# Harmonic decay of a silicon isotope superlattice

A stack of alternating $^{28}$Si and $^{30}$Si layers loses its isotope contrast by self-diffusion. We derive the decay of each concentration harmonic, and of its neutron reflection peak, in two ways: from the diffusion equation, and from the random displacements of single atoms. At each **Predict**, write down your answer before reading on.

## The stack and the measurement

Let $z$ run normal to the layers, and let $c(z,t)$ be the fraction of lattice sites held by $^{30}$Si, averaged over the plane. The site density $n$ is uniform. The profile repeats with period $L_p$ over all $z$. For integer $m$ we define the wave numbers and harmonics

$$q_m=\frac{2\pi m}{L_p},\qquad c_m(t)=\frac{1}{L_p}\int_0^{L_p}c(z,t)\,e^{iq_mz}\,dz, \tag{1}$$

so that $c=\sum_m c_m e^{-iq_mz}$ and $c_0$ is the mean fraction.

**Predict.** Each period starts with one sharp layer of pure $^{30}$Si, of thickness $wL_p$, and the rest is $^{28}$Si. Which harmonics are missing when $w=1/2$?

Centre that layer on $z=0$ and integrate over the period around it. For $m\neq0$,

$$c_m(0)=\frac{1}{L_p}\int_{-wL_p/2}^{wL_p/2}e^{iq_mz}\,dz=\frac{\sin(\pi mw)}{\pi m}. \tag{2}$$

Equal layers therefore have no even harmonics. The derivations below hold for any periodic starting profile, and ratios to starting values refer to orders with $c_m(0)\neq0$.

Neutrons see the scattering length density $\rho=n(b_{28}+\Delta b\,c)$. The coherent scattering lengths $b_{28}$ and $b_{30}$ are taken as real, with $\Delta b=b_{30}-b_{28}\neq0$. The reflecting sample consists of $N$ whole periods cut from the periodic profile and placed in a uniform medium of the mean density $\bar\rho$. Let $q$ be twice the neutron's normal wave number in that medium. We assume weak reflection, $|r|\ll1$, and single scattering. The first Born (kinematic) approximation then gives the reflection amplitude

$$r(q)=\frac{4\pi}{iq}\int_0^{NL_p}\bigl[\rho(z,t)-\bar\rho\bigr]\,e^{iqz}\,dz. \tag{3}$$

The peak of order $m\ge1$ means the reflectivity $R_m=|r(q_m)|^2$.

## Route A: the diffusion equation

### Step A1. Write the transport law

Assume Fick's law for the flux of $^{30}$Si, $J=-nD\,\partial c/\partial z$, with a self-diffusion coefficient $D$ independent of position, time and isotope fraction. Conservation of atoms, $n\,\partial c/\partial t=-\partial J/\partial z$, gives

$$\frac{\partial c}{\partial t}=D\,\frac{\partial^2c}{\partial z^2}. \tag{4}$$

### Step A2. Project onto one harmonic

**Predict.** Can the decay of one harmonic feed another?

Multiply Eq. (4) by $e^{iq_mz}/L_p$ and integrate over a period. The left side becomes $dc_m/dt$. On the right, integrate by parts twice. The boundary terms cancel because $c$, its slope and the exponential are all periodic. Each integration brings down a factor $-iq_m$, so

$$\frac{dc_m}{dt}=D(-iq_m)^2c_m=-Dq_m^2\,c_m. \tag{5}$$

No other harmonic appears, so each decays by itself:

$$\boxed{\frac{c_m(t)}{c_m(0)}=e^{-Dq_m^2t}=\exp\!\left(-\frac{4\pi^2m^2Dt}{L_p^2}\right)} \tag{6}$$

The mean $c_0$ stays constant. The lifetime of harmonic $m\ge1$ is $\tau_m=L_p^2/(4\pi^2m^2D)$.

### Step A3. Reflect neutrons from the profile

**Predict.** Does $R_m$ have the lifetime $\tau_m$, twice that, or half?

Insert $\rho-\bar\rho=n\Delta b\sum_{l\neq0}c_l\,e^{-iq_lz}$ into Eq. (3) at $q=q_m$. Over $N$ whole periods, the integral of $e^{i(q_m-q_l)z}$ is $NL_p$ for $l=m$ and zero otherwise. One term survives:

$$r(q_m)=\frac{4\pi n\Delta b\,NL_p}{iq_m}\,c_m(t),\qquad R_m=\left(\frac{2n\Delta b\,NL_p^2}{m}\right)^2|c_m(t)|^2. \tag{7}$$

The prefactor does not depend on time and cancels from a ratio. Squaring Eq. (6) gives

$$\boxed{\frac{R_m(t)}{R_m(0)}=\exp\!\left(-\frac{8\pi^2m^2Dt}{L_p^2}\right)} \tag{8}$$

The peak has the lifetime $\tau_m/2$.

## Route B: random displacements of single atoms

This route uses neither Fick's law nor Eq. (4).

### Step B1. Add the waves from individual nuclei

Let the sample have area $A$, with $P$ equally spaced, identical lattice planes per period, and take $0<m<P$. Point defects are taken as so dilute that every site counts as occupied. Give each site the scattering length $b_{28}$, and add $\Delta b$ wherever a $^{30}$Si atom sits.

At $q_m$ the uniform part cancels, because the geometric sum $\sum_{p=0}^{P-1}e^{2\pi imp/P}$ is zero. The constant $\bar\rho$ also integrates to zero. What remains is a sum over the positions $z_j$ of the $^{30}$Si atoms:

$$S_m=\sum_j e^{iq_mz_j},\qquad c_m=\frac{S_m}{nANL_p},\qquad r(q_m)=\frac{4\pi\Delta b}{iq_m}\,\frac{S_m}{A}. \tag{9}$$

To represent the periodic stack, let an atom that leaves one end re-enter at the other. Its phase factor is unaffected, since $q_mNL_p$ is a multiple of $2\pi$.

### Step B2. Let the atoms move

**Predict.** Atom $j$ moves by a random distance $u_j$ along $z$. Which average over these distances controls $S_m$?

Each term of $S_m$ gains the factor $e^{iq_mu_j}$. Assume that the displacement has the same distribution for every atom, whatever its starting position. The average then factors out:

$$\langle S_m(t)\rangle=S_m(0)\,\langle e^{iq_mu}\rangle. \tag{10}$$

The controlling average is the characteristic function of the displacement.

Assume also that the area consists of many statistically independent patches. The variance of $S_m/A$ falls inversely with their number, so for a large area we replace $S_m/A$ by its mean.

### Step B3. Count encounters with defects

In this model an atom rests until a vacancy or self-interstitial reaches it. We combine all the jumps that one defect gives the atom into one instantaneous *encounter*, with net displacement $s$ along $z$. Different encounters are independent and occur at a constant rate $\nu$ per atom. The distribution of $s$ is symmetric about zero and has a finite fourth moment.

**Predict.** What is $\langle e^{iqu}\rangle$ after $K$ encounters?

By symmetry, one encounter gives $\langle e^{iqs}\rangle=\langle\cos qs\rangle$. Independent displacements multiply their characteristic functions, so $K$ encounters give $\langle\cos qs\rangle^K$. The number $K$ follows a Poisson distribution of mean $\nu t$, and summing the exponential series gives

$$\langle e^{iq_mu}\rangle=\sum_{K=0}^{\infty}e^{-\nu t}\frac{(\nu t)^K}{K!}\langle\cos q_ms\rangle^K=e^{-\lambda_mt},\qquad \lambda_m=\nu\bigl(1-\langle\cos q_ms\rangle\bigr). \tag{11}$$

By Eqs. (9) and (10), $c_m$ decays as $e^{-\lambda_mt}$ and $R_m$ as $e^{-2\lambda_mt}$.

### Step B4. Identify the diffusion coefficient

Define $D$ by the Einstein relation $\langle u^2\rangle=2Dt$. Cross terms between independent encounters average to zero, so $\langle u^2\rangle=\nu t\langle s^2\rangle$ and $D=\nu\langle s^2\rangle/2$.

**Predict.** Is $\lambda_m$ above or below $Dq_m^2$?

For real $x$, Taylor's theorem gives $x^2/2-x^4/24\le1-\cos x\le x^2/2$. Put $x=q_ms$, average, multiply by $\nu$ and divide by $Dq_m^2$. The result is

$$0\le1-\frac{\lambda_m}{Dq_m^2}\le\varepsilon_m,\qquad \varepsilon_m=\frac{q_m^2\langle s^4\rangle}{12\langle s^2\rangle}. \tag{12}$$

The rate lies below $Dq_m^2$ by a fraction of at most $\varepsilon_m$. If we shrink all steps by a common factor and raise $\nu$ to keep $D$ fixed, then $\varepsilon_m\to0$ and

$$\lambda_m\to Dq_m^2=\frac{4\pi^2m^2D}{L_p^2}.$$

In this limit $e^{-\lambda_mt}$ is Eq. (6) and $e^{-2\lambda_mt}$ is Eq. (8).

## Both routes in numbers

Take a stack with a period of 15 nm and $w=1/4$, annealed at 750 °C for 2.5 × 10⁶ s. For this model stack we assume a diffusion coefficient of 5 × 10⁻²¹ cm²/s at that temperature.

For Route B we also assume 100 planes per period, so that their spacing $d$ is 0.150 nm, and we assume steps $s=\pm d$. The encounter rate $\nu=2D/d^2$ is then 4.44 × 10⁻⁵ s⁻¹, and $\varepsilon_m=q_m^2d^2/12$. The results below belong to this model.

**Predict.** By Eq. (8) the first peak keeps a fraction 0.645 of its height. What fraction does the second keep?

The exponent scales as $m^2$, so the answer is the fourth power of that fraction, 0.173.

| $m$ | $q_m$ (nm⁻¹) | $\tau_m$ (s) | $c_m(t)/c_m(0)$, Route A | $R_m(t)/R_m(0)$, Route A | $R_m(t)/R_m(0)$, Route B | $\varepsilon_m$ |
|---|---|---|---|---|---|---|
| 1 | 0.419 | 1.14 × 10⁷ | 0.803 | 0.6449 | 0.6450 | 3.29 × 10⁻⁴ |
| 2 | 0.838 | 2.85 × 10⁶ | 0.416 | 0.1730 | 0.1734 | 0.00132 |
| 3 | 1.26 | 1.27 × 10⁶ | 0.139 | 0.01930 | 0.01952 | 0.00296 |

For these three orders, the decay rates of the two routes differ by less than one percent.

The plot below follows the three peaks through the anneal on a logarithmic scale, for $L_p$ = 15 nm and the assumed $D$ = 5 × 10⁻²¹ cm²/s. Route A gives straight lines of slope $-2Dq_m^2$ in $\ln R_m$, so the second peak decays four times and the third nine times as fast as the first. The lines of Route B, with steps of 0.150 nm, lie almost exactly on top of them.

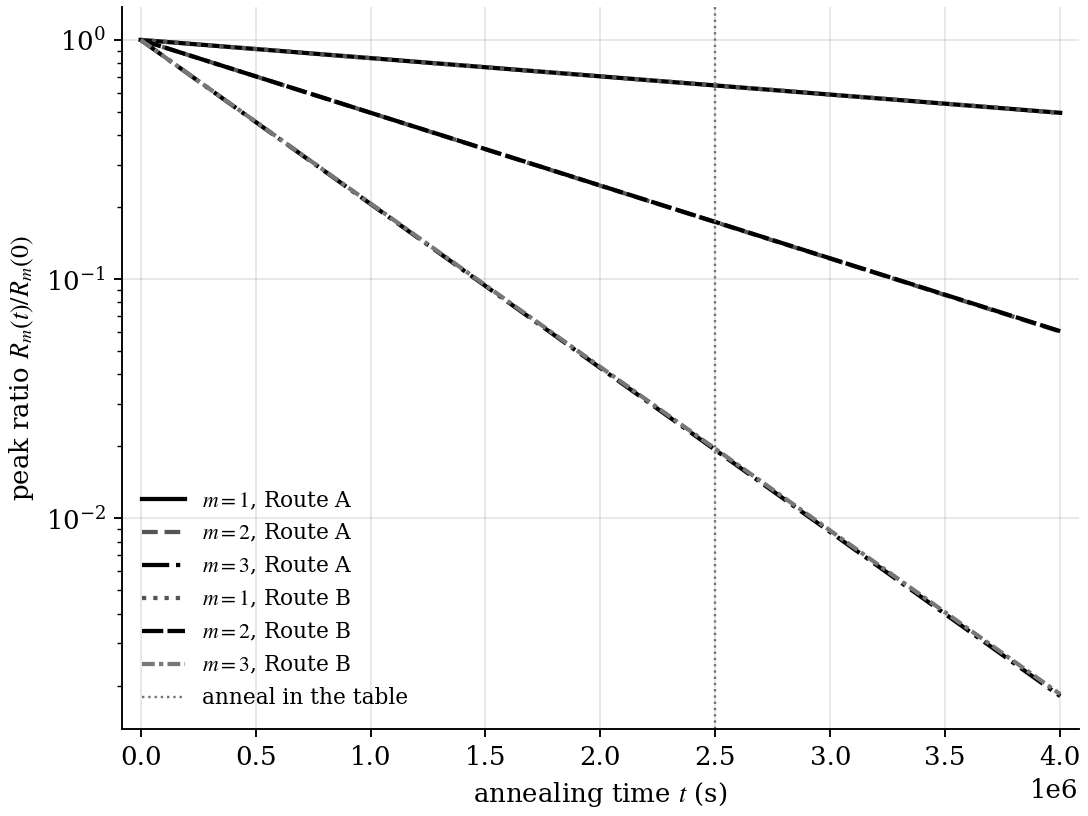

**Predict.** In a made-up reading after the same anneal, the first peak keeps a fraction 0.7 of its height. How do you obtain $D$?

Solve Eq. (8) for it:

$$D=\frac{L_p^2}{8\pi^2m^2t}\,\ln\frac{R_m(0)}{R_m(t)}. \tag{13}$$

The reading gives 4.07 × 10⁻²¹ cm²/s, with no need for $n$, $\Delta b$ or $N$. Applying the concentration exponent of Eq. (6) to the intensity would make this value twice too large.

## What each route assumes

**Both routes** assume a periodic profile with fixed period and site density, and the same mobility for both isotopes. For the peak, both assume weak single scattering from $N$ whole periods in a medium of the mean scattering length density. Equation (6) needs none of the scattering premises.

**Route A** assumes a continuous concentration that obeys Fick's law with one constant $D$. It needs no atomic mechanism, and under these premises Eqs. (6) and (8) hold for every order present in the starting profile.

**Route B** assumes dilute defects, a large area of independent patches, and independent, instantaneous encounters with a uniform, constant rate and symmetric displacements. Jumps within one encounter may be correlated, since the derivation uses their net displacement $s$. The route gives exponential decay for finite steps, and it reaches the $m^2$ law under the further condition $\varepsilon_m\ll1$.

**Predict.** Suppose the defect population changes during the anneal but stays uniform in space. Which part of the result survives?

In Route A, integrating Eq. (5) with $D(t)$ replaces $Dt$ by $\int_0^tD(t')\,dt'$. In Route B, with the distribution of $s$ unchanged, the Poisson mean becomes $\int_0^t\nu(t')\,dt'$, which leads to the same replacement. The $m^2$ scaling of $\ln[R_m(0)/R_m(t)]$ therefore survives and cannot establish that $D$ is constant. The slope of $\ln R_m$ against time is $-2q_m^2D(t)$, so a constant $D$ corresponds to a straight line in that plot.